\section*{Cation fraction of a hafnium silicate film from its cycle counts}

A hafnium silicate gate dielectric is grown by atomic layer deposition in supercycles. Each supercycle consists of $m$ cycles of HfO$_2$, called oxide A, followed by $n$ cycles of SiO$_2$, called oxide B. Both $m$ and $n$ are positive integers. The composition is stated as the cation fraction
\begin{equation}
x_B=\frac{\text{number of Si atoms}}{\text{number of Hf atoms}+\text{number of Si atoms}} ,
\label{eq:def}
\end{equation}
so oxygen is not counted. If each cycle deposits the same number of cations per area as it does in continued growth of its own binary oxide, then
\begin{equation}
x_B=\frac{n\,g_B}{m\,g_A+n\,g_B},
\qquad
g_i=\frac{G_i\,\rho_i\,N_{\mathrm{Av}}\,\nu_i}{M_i},
\qquad i=A,B .
\label{eq:rule}
\end{equation}
Here $g_i$ is the number of cations deposited per area per cycle, $G_i$ the growth per cycle as a thickness, $\rho_i$ the mass density of the binary film, $M_i$ its molar mass per formula unit, $\nu_i$ the number of cations per formula unit, and $N_{\mathrm{Av}}$ the Avogadro number. For HfO$_2$ and SiO$_2$, $\nu_A=\nu_B=1$. The symbols $\nu_i$ are kept in the algebra so that the result also covers an oxide with several cations of one kind per formula unit.

Two derivations follow. The first counts cations cycle by cycle. The second never counts the cations of a cycle: it takes the thickness and the mass of the finished film and solves for the composition that produces both.

\subsection*{Model process}

The numerical example is a model process. Its growth per cycle is assumed to be 0.10 nm for HfO$_2$ and 0.08 nm for SiO$_2$. The film densities are assumed to be 9 g/cm$^3$ and 2 g/cm$^3$, respectively. The atomic masses are 178.49 amu for Hf, 28.085 amu for Si and 15.999 amu for O, which give molar masses of 210.49 g/mol for HfO$_2$ and 60.08 g/mol for SiO$_2$. The supercycle has $m=3$ and $n=2$, and the film consists of $K=8$ supercycles. All compositions computed below belong to this model.

\subsection*{Route 1: counting cations cycle by cycle}

\textbf{Step 1: from thickness to cations.} Consider a wafer area $S$. One cycle of oxide $i$ adds the volume $S G_i$ and therefore the mass $\rho_i S G_i$. Division by the molar mass gives the amount of substance, $\rho_i S G_i/M_i$. Multiplication by $N_{\mathrm{Av}}$ turns this amount into a number of formula units, and multiplication by $\nu_i$ turns formula units into cations:
\begin{equation}
\text{cations added on } S=\frac{\rho_i S G_i}{M_i}\,N_{\mathrm{Av}}\,\nu_i .
\label{eq:cations}
\end{equation}
Division by $S$ gives the expression for $g_i$ in \eqref{eq:rule}. In the model process,
$g_A$ is 2.57 Hf atoms per nm$^2$ and $g_B$ is 1.60 Si atoms per nm$^2$.

\textbf{Step 2: add the cycles.} Number the cycles of the film $j=1,2,\dots,K(m+n)$. Let $b_j=1$ if cycle $j$ is a SiO$_2$ cycle and $b_j=0$ if it is a HfO$_2$ cycle. The areal numbers of cations in the film, $s_A$ for Hf and $s_B$ for Si, are
\begin{equation}
s_A=\sum_{j=1}^{K(m+n)}(1-b_j)\,g_A=K m\,g_A,
\qquad
s_B=\sum_{j=1}^{K(m+n)}b_j\,g_B=K n\,g_B .
\label{eq:sums}
\end{equation}
The second equality in each case holds because $K$ supercycles contain $Km$ cycles of HfO$_2$ and $Kn$ cycles of SiO$_2$.

\textbf{Step 3: form the fraction.} Insertion into \eqref{eq:def} gives
\begin{equation}
x_B=\frac{s_B}{s_A+s_B}=\frac{K n\,g_B}{K m\,g_A+K n\,g_B}
=\frac{n\,g_B}{m\,g_A+n\,g_B} .
\label{eq:routeone}
\end{equation}
This is the rule. The number of supercycles cancels, so the film thickness can be set through $K$ without a change in composition. The sums in \eqref{eq:sums} do not depend on the order of their terms, so under the stated premise the order of the cycles within the supercycle does not affect $x_B$ either.

For the model supercycle the result is $x_B={}$0.293. The share of SiO$_2$ cycles is 0.400, and the share of the thickness contributed by SiO$_2$ is 0.348. Neither share equals the cation fraction, because a cycle share gives each cycle the weight 1 and a thickness share gives it the weight $G_i$, whereas the cation fraction requires the weight $g_i$.

\subsection*{Route 2: solving for the composition from thickness and mass}

\textbf{Step 1: describe the finished film.} Let the film have thickness $t$ and mass per area $\mu$. It is treated as a mixture of the two oxides in which each cation brings with it the volume $v_i$ and the mass $w_i$ that belong to it in its binary oxide, including its share of oxygen. One mole of formula units has the mass $M_i$ and the volume $M_i/\rho_i$, and it contains $\nu_i N_{\mathrm{Av}}$ cations. Hence
\begin{equation}
v_i=\frac{M_i}{\nu_i\,\rho_i\,N_{\mathrm{Av}}},
\qquad
w_i=\frac{M_i}{\nu_i\,N_{\mathrm{Av}}}=\rho_i v_i .
\label{eq:vw}
\end{equation}
The areal cation numbers $s_A$ and $s_B$ are now unknowns. They must reproduce both the thickness and the mass:
\begin{equation}
v_A s_A+v_B s_B=t,
\qquad
\rho_A v_A s_A+\rho_B v_B s_B=\mu .
\label{eq:system}
\end{equation}

\textbf{Step 2: solve the two equations.} Multiply the first equation by $\rho_A$ and subtract the second. The terms with $s_A$ cancel. Next, multiply the first equation by $\rho_B$ and subtract it from the second. The terms with $s_B$ cancel. For $\rho_A\neq\rho_B$ this leaves
\begin{equation}
s_B=\frac{\rho_A t-\mu}{v_B(\rho_A-\rho_B)},
\qquad
s_A=\frac{\mu-\rho_B t}{v_A(\rho_A-\rho_B)} .
\label{eq:solution}
\end{equation}
The solution is unique because the determinant of the system, $v_Av_B(\rho_B-\rho_A)$, differs from zero. With the mean film density $\bar\rho=\mu/t$, the cation fraction becomes
\begin{equation}
x_B=\frac{s_B}{s_A+s_B}
=\frac{v_A(\rho_A-\bar\rho)}{v_A(\rho_A-\bar\rho)+v_B(\bar\rho-\rho_B)} .
\label{eq:density}
\end{equation}
Two limits confirm the assignment of the terms: $\bar\rho=\rho_A$ gives $x_B=0$, and $\bar\rho=\rho_B$ gives $x_B=1$.

\textbf{Step 3: insert the deposition sequence.} The cycles contribute their thicknesses and their masses additively:
\begin{equation}
t=K(mG_A+nG_B),
\qquad
\mu=K(m\rho_A G_A+n\rho_B G_B) .
\label{eq:totals}
\end{equation}
The two differences needed in \eqref{eq:solution} are
\begin{equation}
\rho_A t-\mu=K n G_B(\rho_A-\rho_B),
\qquad
\mu-\rho_B t=K m G_A(\rho_A-\rho_B) .
\label{eq:differences}
\end{equation}
The density difference cancels, and the areal cation numbers are $s_B=KnG_B/v_B$ and $s_A=KmG_A/v_A$. Therefore
\begin{equation}
x_B=\frac{nG_B/v_B}{mG_A/v_A+nG_B/v_B},
\qquad
\frac{G_i}{v_i}=\frac{G_i\,\rho_i\,N_{\mathrm{Av}}\,\nu_i}{M_i}=g_i .
\label{eq:routetwo}
\end{equation}
This is again the rule \eqref{eq:rule}. In this route $g_i$ appears at the end, as the ratio of the growth per cycle to the volume per cation.

The model film of 8 supercycles has $t={}$3.68 nm and $\mu={}$0.0242 g/m$^2$, hence $\bar\rho={}$6.57 g/cm$^3$. Equation \eqref{eq:solution} returns 61.8 Hf atoms and 25.7 Si atoms per nm$^2$ of wafer. Their cation fraction is $x_B={}$0.293, in agreement with Route 1.

\subsection*{What each route assumes}

\textbf{Both routes} use the density, the formula and the growth per cycle of the binary films. They also take the film to consist of whole supercycles.

\textbf{Route 1} assumes that a cycle adds $g_i$ cations whatever oxide lies beneath it, and that these cations stay in the film. It makes no assumption about the volume that the cations occupy after the two oxides have mixed.

\textbf{Route 2} assumes that thicknesses and masses add, that each cation keeps the volume and mass of its binary oxide, and that $\rho_A\neq\rho_B$. If the densities were equal, the two equations in \eqref{eq:system} would be proportional to each other, and thickness and mass would not determine the composition.

Three tests show what these assumptions do.

\textbf{Test 1: the volumes do not add.} Let the cation numbers and the mass be those of the rule, but let mixing expand the film to the thickness $t'=(1+\eta)t$ with $\eta>0$. Route 1 is unaffected, since it contains no film thickness. If $t'$ is inserted into \eqref{eq:solution}, the solution changes to
\begin{equation}
s_B'=s_B+\frac{\rho_A\,\eta\,t}{v_B(\rho_A-\rho_B)},
\qquad
s_A'=s_A-\frac{\rho_B\,\eta\,t}{v_A(\rho_A-\rho_B)} .
\label{eq:expanded}
\end{equation}
For $\rho_A>\rho_B$ the apparent Si number rises and the apparent Hf number falls. An assumed expansion of 1\% shifts the composition inferred for the model film from 0.293 to 0.302, although no atom has been added or removed.

\textbf{Test 2: a cycle depends on the surface beneath it.} Let the first SiO$_2$ cycle after each HfO$_2$ block deposit $f g_B$ with $0<f<1$, while all other cycles deposit their binary values. Now lengthen both blocks by the same integer factor $q$, to $qm$ and $qn$ cycles. One supercycle then contains $(qn-1+f)g_B$ Si atoms per area, and division of both cation numbers by $q$ gives
\begin{equation}
x_B(q)=\frac{\left[n-(1-f)/q\right]g_B}{m\,g_A+\left[n-(1-f)/q\right]g_B} .
\label{eq:changeover}
\end{equation}
The fraction increases with $q$ and tends to the rule as $q\to\infty$. With an assumed $f={}$0.7, the model process gives 0.261 for blocks of 3 and 2 cycles, 0.277 for blocks of 6 and 4 cycles, and 0.293 in the limit. For $f=1$ the composition does not depend on $q$. Films with the same ratio $m:n$ and different block lengths therefore test the premise of Route 1 within this model.

\textbf{Test 3: the last supercycle is incomplete.} Let $K$ whole supercycles be followed by $p$ further HfO$_2$ cycles. The Hf number grows by $p g_A$, and
\begin{equation}
x_B(K,p)=\frac{K n\,g_B}{K(m\,g_A+n\,g_B)+p\,g_A} .
\label{eq:cap}
\end{equation}
The extra term in the denominator lowers the Si fraction, and its share of the denominator vanishes as $K\to\infty$. For the model film with 8 supercycles and a closing block of $p=3$ HfO$_2$ cycles, the mean Si fraction is 0.270 instead of 0.293.

\subsection*{Choosing the cycle ratio}

Division of $x_B$ by $1-x_B$ removes the common denominator of the rule:
\begin{equation}
\frac{x_B}{1-x_B}=\frac{n\,g_B}{m\,g_A}
\qquad\Longrightarrow\qquad
\frac{n}{m}=\frac{x_B}{1-x_B}\,\frac{g_A}{g_B} .
\label{eq:inverse}
\end{equation}
For a target of $x_B={}$0.5, the model process requires $n/m={}$1.61. The cycle counts are integers, so this ratio is approximated by a fraction. The table compares four supercycles.

\begin{center}
\begin{tabular}{ccccc}
\hline
$m:n$ & SiO$_2$ cycle share & SiO$_2$ thickness share & $x_B$ & supercycle thickness (nm) \\
\hline
4:1 & 0.200 & 0.167 & 0.135 & 0.480 \\
3:2 & 0.400 & 0.348 & 0.293 & 0.460 \\
2:3 & 0.600 & 0.545 & 0.483 & 0.440 \\
5:8 & 0.615 & 0.561 & 0.499 & 1.14 \\
\hline
\end{tabular}
\end{center}

The 5:8 supercycle comes closer to the target than the 2:3 supercycle, but it is thicker. A thicker supercycle makes the steps in total film thickness coarser if the film must end with a whole supercycle.

In every row the cation fraction is the smallest of the three shares and the cycle share is the largest. All three have the form $n\lambda/(m+n\lambda)$, which increases with $\lambda$. The value of $\lambda$ is $g_B/g_A={}$0.623 for the cation fraction, $G_B/G_A={}$0.800 for the thickness share and 1 for the cycle share. The order of the three shares therefore holds for every choice of $m$ and $n$ in this model process.

Which cycle ratio does a target cation fraction require, and how far above the target do the other two shares lie there? The plot shows the three shares against $n/m$, treated as continuous, with the growth per cycle fixed at 0.10 nm for HfO$_2$ and 0.08 nm for SiO$_2$ and the densities at 9 g/cm$^3$ and 2 g/cm$^3$, respectively. The cation fraction reaches the target of 0.5 at $n/m={}$1.61, where the thickness share is 0.562 and the cycle share is 0.616.

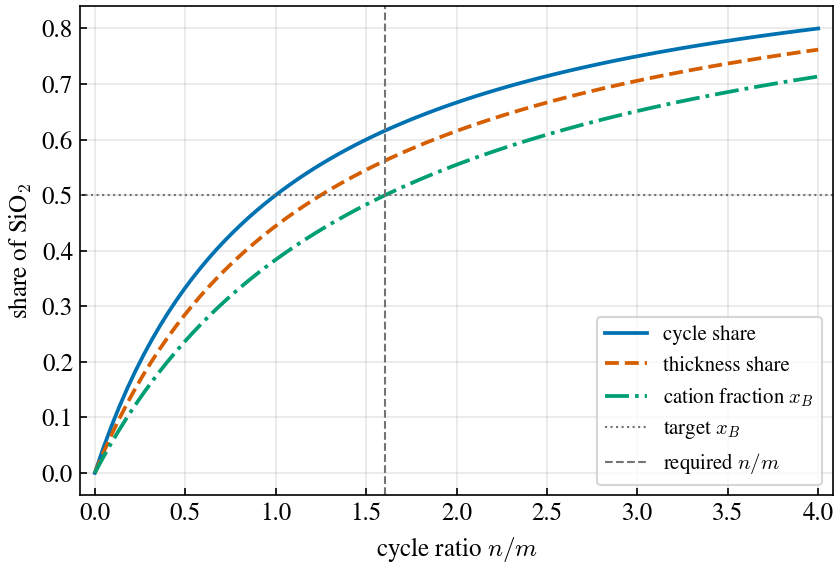

The same equation shows how process drift enters. The logarithm of \eqref{eq:inverse} at fixed $m$ and $n$, differentiated, gives
\begin{equation}
\mathrm{d}x_B=x_B(1-x_B)\left(\frac{\mathrm{d}g_B}{g_B}-\frac{\mathrm{d}g_A}{g_A}\right) .
\label{eq:drift}
\end{equation}
Equal relative drifts of both processes cancel to first order. They also cancel for finite drifts, because a common factor in $g_A$ and $g_B$ drops out of the rule. If $g_B$ alone rises by an assumed 5\%, the 3:2 composition changes by 0.0104 according to \eqref{eq:drift} and by 0.0102 according to the full rule. The factor $x_B(1-x_B)$ has its maximum at $x_B=1/2$, so to first order a given small relative drift of one process shifts the composition most when the film contains equal numbers of Hf and Si atoms.